Student: I am to extrapolate a Monte Carlo pair distribution function g(r) of the one-component plasma to r = 0. Like charges repel, so g(0) is zero. What is left to extrapolate?

Lecturer: The factor that multiplies the repulsion. Take N classical point ions of charge q at number density n and temperature T, in a rigid uniform background that neutralises them. We take the limit of a large system and suppose it to be a homogeneous, isotropic fluid. Measure energies in k_BT and lengths in the ion-sphere radius a = (3/(4πn))^(1/3), so that x = r/a. In SI units the coupling parameter is Γ = q²/(4πε₀a k_BT), and two ions repel with the energy Γ/x. The screening potential H is defined by

g(x) = exp[−Γ/x + H(x)].   (1)

With this sign, a positive H makes close pairs more frequent than the bare repulsion would. The unknowns are H₀ = H(0) and the coefficients that describe H near the origin.

Student: Here are my data for Γ = 10. They are made up for the exercise and rounded as simulation output would be. The last column is the relative standard error σ of g.

x | g | σ in percent
0.5 | 6.2 × 10⁻⁵ | 15
0.6 | 0.00149 | 2.5
0.7 | 0.01170 | 0.8
0.8 | 0.0511 | 0.3
0.9 | 0.1445 | 0.2
1.0 | 0.3026 | 0.1

Why not sample closer to the origin and read H₀ off?

Lecturer: The number of pairs you can count in a shell is proportional to g, and g contains exp(−Γ/x). That factor is 2.1 × 10⁻⁹ at your innermost point and 4.2 × 10⁻¹⁸ at half that distance. We shall carry H across the gap with a formula, so we first derive its form.

Let U be the total Coulomb energy, and let Q be the mean of exp(−U) when all ions are placed independently and uniformly in the volume. The excess free energy is F = −ln Q. Now hold two ions in the bulk, on the z axis at z = ±x/2, and take the same mean over the positions of the others. Call it Q(x). By the definition of the pair distribution, g(x) = Q(x)/Q, apart from a factor 1 − 1/N that tends to one. Split the energy as

U = Γ/x + u(x/2) + u(−x/2) + U_rest.

Here u is the energy of a charge q in the field of the background and the N − 2 other ions, written as a function of its position on the axis. U_rest is the energy of those ions and the background among themselves. The first term supplies the bare repulsion in (1), which leaves

exp H(x) = (1/Q) × mean of exp[−U_rest − u(x/2) − u(−x/2)].   (2)

At x = 0 the energy in the exponent is U_rest + 2u(0). That is the energy of a system in which one ion of charge 2q replaces the pair, in the same background. Hence

H₀ = F(N ions) − F(N − 2 ions and one merged ion).   (3)

Student: Merging two point charges costs an infinite energy. How can that difference be finite?

Lecturer: The infinite part is Γ/x, and (1) has taken it out. Neither free energy in (3) contains the self-energy of a point ion, and neither contains an ideal-gas term. They compare how the surroundings respond to two separate charges and to one double charge.

For the dependence on x, divide (2) by its value at x = 0. With ⟨…⟩ for the thermal average in the system that has the merged ion fixed at the origin,

H(x) − H₀ = ln⟨exp(−Δ)⟩,  Δ = u(x/2) + u(−x/2) − 2u(0).

Odd derivatives cancel in the Taylor series of Δ, so

Δ = (x²/4)u″ + (x⁴/192)u⁗ + O(x⁶),

where the primes denote derivatives along the axis at the origin. The series of H therefore consists of even powers:

H(x) = H₀ + h₂x² + h₄x⁴ + h₆x⁶ + …   (4)

This is the Widom expansion.

Student: I distrust that Taylor series. The field u is singular at every other ion, and one of them could sit between my two. Symmetry alone would allow a term |x|³.

Lecturer: Then look at the weight of such a configuration. An ion within a distance x of the midpoint is within 3x/2 of both members of the pair. Its repulsion from them contributes a Boltzmann factor of at most exp(−4Γ/(3x)), which vanishes faster than any power of x. In the merged system an ion at distance s likewise carries the factor exp(−2Γ/s), which overcomes every inverse power of s in the derivatives of u. Close ions thus produce neither odd powers nor divergent coefficients. We use (4) as an asymptotic series for small x and make no claim about its convergence.

Student: That still leaves every coefficient unknown.

Lecturer: Electrostatics fixes h₂. The cumulant expansion gives

ln⟨exp(−Δ)⟩ = −⟨Δ⟩ + (1/2)Var Δ + …,

so h₂ = −⟨u″⟩/4. The fluid around the merged ion is isotropic, and therefore ⟨u″⟩ = ⟨∇²u⟩/3. In our units the ion density is 3/(4π), and Poisson's equation reads

∇²u = 3Γ − 4πΓ Σⱼ δⱼ,

where the first term comes from the background and δⱼ is a delta function at ion j.

Student: But the plasma is neutral. The two terms should cancel on average, and h₂ should vanish.

Lecturer: They cancel where the ions have their mean density. We need the origin, where the merged ion sits. There the factor exp(−2Γ/s) makes the density of the other ions zero, while the rigid background stays in place. So ⟨∇²u⟩ = 3Γ, ⟨u″⟩ = Γ, and

h₂ = −Γ/4.   (5)

This is the Jancovici coefficient. We used no model for the arrangement of the ions, so it holds at every Γ for which the system is a homogeneous, isotropic fluid. You can check the sign with the background alone. It makes a potential well Γz²/2 about the midpoint, and moving two ions out to ±x/2 costs 2 × (Γ/2)(x/2)² = Γx²/4, which lowers H by that amount.

Student: Does the same trick give h₄?

Lecturer: It gives its sign. At order x⁴ the cumulants yield −⟨u⁗⟩/192 + Var(u″)/32. Isotropy makes ⟨u⁗⟩ equal to ⟨∇²∇²u⟩/5. This is zero, because the background term in ∇²u is constant and the ion density vanishes at the origin with all its derivatives. What remains is

h₄ = Var(u″)/32 ≥ 0.   (6)

Poisson's equation has fixed the mean of u″ but not its fluctuations, so we have to infer h₄ from the data along with H₀.

Student: Then let me set up the fit. What am I assuming about the table?

Lecturer: That each entry is the value of g at the stated x, that x and Γ are free of error, and that the errors of g are independent, have zero mean and may be treated to first order. Move everything known to one side by defining

yᵢ = ln gᵢ + Γ/xᵢ + Γxᵢ²/4,  tᵢ = xᵢ⁴.

As a first model, cut (4) off after x⁴ over the whole range from the origin to your last point. Then y = H₀ + h₄t is a straight line, and H₀ is its intercept. An error δgᵢ changes yᵢ by δgᵢ/gᵢ, so the standard error of yᵢ is the relative error σᵢ of your table.

Student: So I minimise χ² = Σ wᵢ(yᵢ − H₀ − h₄tᵢ)² with the weights wᵢ = 1/σᵢ². I write

S = Σ wᵢ,  t̄ = Σ wᵢtᵢ/S,  D = Σ wᵢ(tᵢ − t̄)².

Setting both derivatives of χ² to zero gives the estimates, which I mark with hats:

ĥ₄ = Σ wᵢ(tᵢ − t̄)yᵢ/D,
Ĥ₀ = Σ cᵢyᵢ,  cᵢ = wᵢ[1/S − t̄(tᵢ − t̄)/D].   (7)

Lecturer: Both are linear in the data, which tells us how errors carry through. An error δyᵢ moves the intercept by cᵢδyᵢ. Independent errors add in variance, so Var Ĥ₀ = Σ cᵢ²σᵢ². When you square the bracket in cᵢ, the cross term drops out because Σ wᵢ(tᵢ − t̄) = 0. The slope is treated the same way, and

Var Ĥ₀ = 1/S + t̄²/D,  Var ĥ₄ = 1/D.   (8)

The term 1/S is the variance of the height of the line at the weighted centre of the data. The term t̄²/D is the variance of the slope, carried over the distance from that centre to the origin.

Student: I find S = 1.38 × 10⁶, t̄ = 0.880 and D = 5.88 × 10⁴, and point by point:

x | y | c
0.5 | 10.9366 | 0.0006
0.6 | 11.0577 | 0.0191
0.7 | 11.0625 | 0.1610
0.8 | 11.1260 | 0.8632
0.9 | 11.2016 | 1.0202
1.0 | 11.3047 | -1.0641

With one standard error after each ± sign, the fit gives

Ĥ₀ = 11.0015 ± 0.0037,  ĥ₄ = 0.303 ± 0.004.

The slope is positive, as (6) demands. But the point nearest the origin has the smallest coefficient in magnitude. Shouldn't it matter most?

Lecturer: Its weight is the inverse square of its error, and its error is the largest in the table. The intercept is set by the precise outer points, and the slope term in (8) makes up 95 percent of its variance. The last coefficient is negative because raising the outermost point tilts the line and lowers its far end.

Notice also that Σ cᵢ = 1. If every g is too large by a common factor 1 + ε, each y rises by ln(1 + ε), and so does Ĥ₀, while ĥ₄ and χ² stay unchanged. A normalisation error of 0.37 percent would equal your whole standard error and leave no trace in the residuals. We take the normalisation to be correct, as a further premise.

Student: Granted. My minimum is χ² = 3.3. For a correct linear model its mean is the number of points less the number of parameters, here 4. So the line fits, and I can quote my error bar.

Lecturer: It is the error bar of a model with h₆ = 0, and we have not derived that. Let the true y contain a further term λp(x), where p is a known function and λ is unknown. Fit the values pᵢ themselves with a weighted straight line in t, and write

pᵢ = b + mtᵢ + ρᵢ,  K = Σ wᵢρᵢ².

By (7) the intercept is b = Σ cᵢpᵢ and the slope is m = Σ wᵢ(tᵢ − t̄)pᵢ/D. The residuals obey Σ wᵢρᵢ = 0 and Σ wᵢρᵢtᵢ = 0. The model becomes

yᵢ = (H₀ + λb) + (h₄ + λm)tᵢ + λρᵢ.   (9)

Your line measures the two brackets. Its intercept is therefore biased by λb, while the part of the new term that a line cannot absorb raises the mean of χ² by λ²K.

Student: For p = x⁶ I get b = −0.276, m = 1.27 and K = 396. A coefficient h₆ of magnitude 1/√K = 0.050 would raise the mean of χ² by one, and it would shift my intercept by 0.014. That is 3.7 of my standard errors. So an acceptable χ² does not protect the extrapolation.

Lecturer: Then fit λ as well. Since ρ is orthogonal to 1 and t under the weights, the two brackets in (9) keep their fitted values, and the new estimate is uncorrelated with them:

λ = Σ wᵢρᵢyᵢ/K,  Var λ = 1/K.

Solving the brackets for the original parameters gives

H₀ = Ĥ₀ − bλ,  Var H₀ = 1/S + t̄²/D + b²/K,
h₄ = ĥ₄ − mλ,  Var h₄ = 1/D + m²/K,   (10)

and the minimum of χ² falls by λ²K. The unknown bias has turned into an additional variance that we can calculate.

Student: With the x⁶ term included I obtain

H₀ = 10.987 ± 0.014,
h₄ = 0.37 ± 0.06,
h₆ = -0.05 ± 0.05,

and χ² = 2.2 for three degrees of freedom. The coefficient h₆ is within two standard errors of zero, yet admitting it has multiplied the error of H₀ by 3.9. In that case I also want the data to check (5), which I have so far imposed on them.

Lecturer: Use (10) again, starting from the straight line and taking p = x². Then λ is the departure of h₂ from −Γ/4, in a model that ends at x⁴.

Student: Now b = 0.401 and K = 136. The result is h₂ = -2.41 ± 0.09, within two standard errors of −Γ/4 = -2.50. The intercept becomes H₀ = 10.966 ± 0.035.

Lecturer: So the data are consistent with the Jancovici coefficient, and you can see what knowing it is worth. In the model that ends at x⁴, leaving h₂ free multiplies the error of H₀ by 9.3. If the variances of the data fall inversely with the length of the run, recovering that precision takes a run 86 times as long.

Student: But (3) says that H₀ is a free-energy difference. Why not calculate it and skip the data?

Lecturer: We can, with two more premises. The first is linear mixing: each ion contributes to F the excess free energy per ion, f, of a pure plasma of its own species at the same background density. An ion of charge 2q is neutralised by twice the volume of background, so its sphere has the radius 2^(1/3) and its coupling is 4Γ/2^(1/3) = 2^(5/3)Γ. The N − 2 other ions cancel in (3), leaving

H₀ = 2f(Γ) − f(2^(5/3)Γ).   (11)

The second is the ion-sphere model: f is the electrostatic energy of one ion at the centre of its neutralising sphere. A shell of radius s and thickness ds holds the background charge −3s²ds in units of q. Its attraction to the ion gives −Γ∫₀¹ 3s ds = −3Γ/2. Its repulsion from the background inside it gives Γ∫₀¹ 3s⁴ ds = 3Γ/5. Thus f = −9Γ/10, and

H₀ = (9/10)(2^(5/3) − 2)Γ = 1.057 Γ.   (12)

Student: That is 10.57 at my coupling. My fit with the x⁶ term lies higher by 0.41, which is 29 standard errors. One of your results must be wrong.

Lecturer: They rest on different premises. Equations (3) and (5) follow from the Boltzmann distribution and Poisson's equation. Equation (12) needs linear mixing and the ion-sphere energy in addition, and your comparison tests those two together. Adding a constant f₀ to f adds 2f₀ − f₀ = f₀ to (11). An offset of 0.41 k_BT per ion at both couplings would therefore close the gap with linear mixing intact. A single value of H₀ cannot tell you which of the two premises to give up.

Student: The gap is just 3.8 percent of H₀. Does it matter?

Lecturer: H₀ stands in an exponent. By (1), g(x) exp(Γ/x) tends to exp H₀ at the origin, so an absolute error in H₀ becomes, to first order, an equal relative error in the number of very close pairs. Your fit gives 1.51 ± 0.02 times as many of them as (12) does.

Student: Then I turn your own argument against you. If a hidden x⁶ term could move the intercept, a hidden x⁸ term might explain the gap.

Lecturer: Include it. Let A be the matrix whose row i is (1, xᵢ⁴, xᵢ⁶, xᵢ⁸), and let W be the diagonal matrix of the weights. Minimising χ² gives the parameter vector CAᵀWy, with C = (AᵀWA)⁻¹. The covariance matrix of y is W⁻¹, so that of the parameters is CAᵀW W⁻¹ WAC = C. Your data yield

H₀ = 10.98 ± 0.05.

The error has grown again, but the ion-sphere value is still more than five standard errors below the estimate.

Student: And if I keep adding terms?

Lecturer: Then the six points cease to determine H₀. Put B = Σ 1/xᵢ² and consider the even polynomial

P(x) = (1 + Bx²) ∏ᵢ (1 − x²/xᵢ²).

It equals one at the origin and vanishes at every data point. It has no x² term, because the product contributes −Bx² and the first factor cancels it. Adding κP to H, with any constant κ, therefore moves H₀ by κ while preserving the form (4), the coefficient (5) and all six fitted values. Every error bar we have found is conditional on where the series is cut off.

Student: So I could choose κ to land on the ion-sphere value, and nothing would contradict me.

Lecturer: Nothing in this table would. But the choice has a consequence elsewhere. Multiplying out P gives the x⁴ coefficient −(B² + Σ 1/xᵢ⁴)/2 = -96.0. Your κ = -0.41 would raise h₄ from 0.37 to 40. By (6), the variance of u″ at the merged ion would then be 1300, where the fit that ends at x⁶ gives 12 ± 2. A separate evaluation of that variance in the merged system would distinguish the two curves.

The quantity y = H(x) + Γx²/4 is plotted here against x at Γ = 10, with your six points and the fits that end at x⁴ and at x⁶, whose intercepts differ by only 0.014. Adding κP with κ = -0.41 to the second fit leaves its value at every data point unchanged. Yet the new curve swings away between the outer points, and below x = 0.5, where you have no data, it falls to the ion-sphere value 10.57.

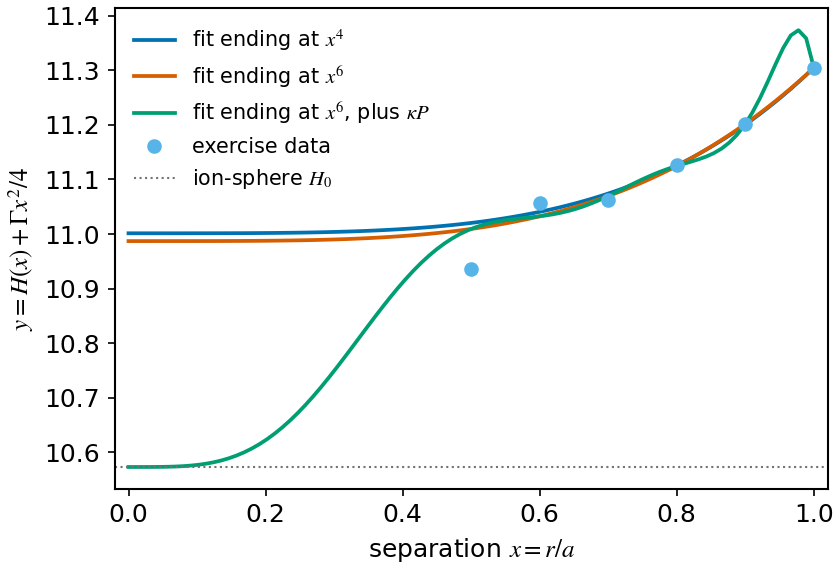

Student: Then I state the result together with its model. I take H = H₀ − Γx²/4 + h₄x⁴ + h₆x⁶ from the origin to x = 1.0, with independent errors and correct normalisation. The exercise data at Γ = 10 then give

H₀ = 10.987 ± 0.014,  or  H₀/Γ = 1.0987 ± 0.0014,

compared with 1.057 from ion-sphere linear mixing. By (3), replacing two ions by one merged ion lowers the excess free energy by H₀k_BT. As x tends to zero, g(x) approaches exp(−Γ/x) multiplied by exp H₀ = 5.91 × 10⁴, and that factor has a relative standard error of 1.4 percent.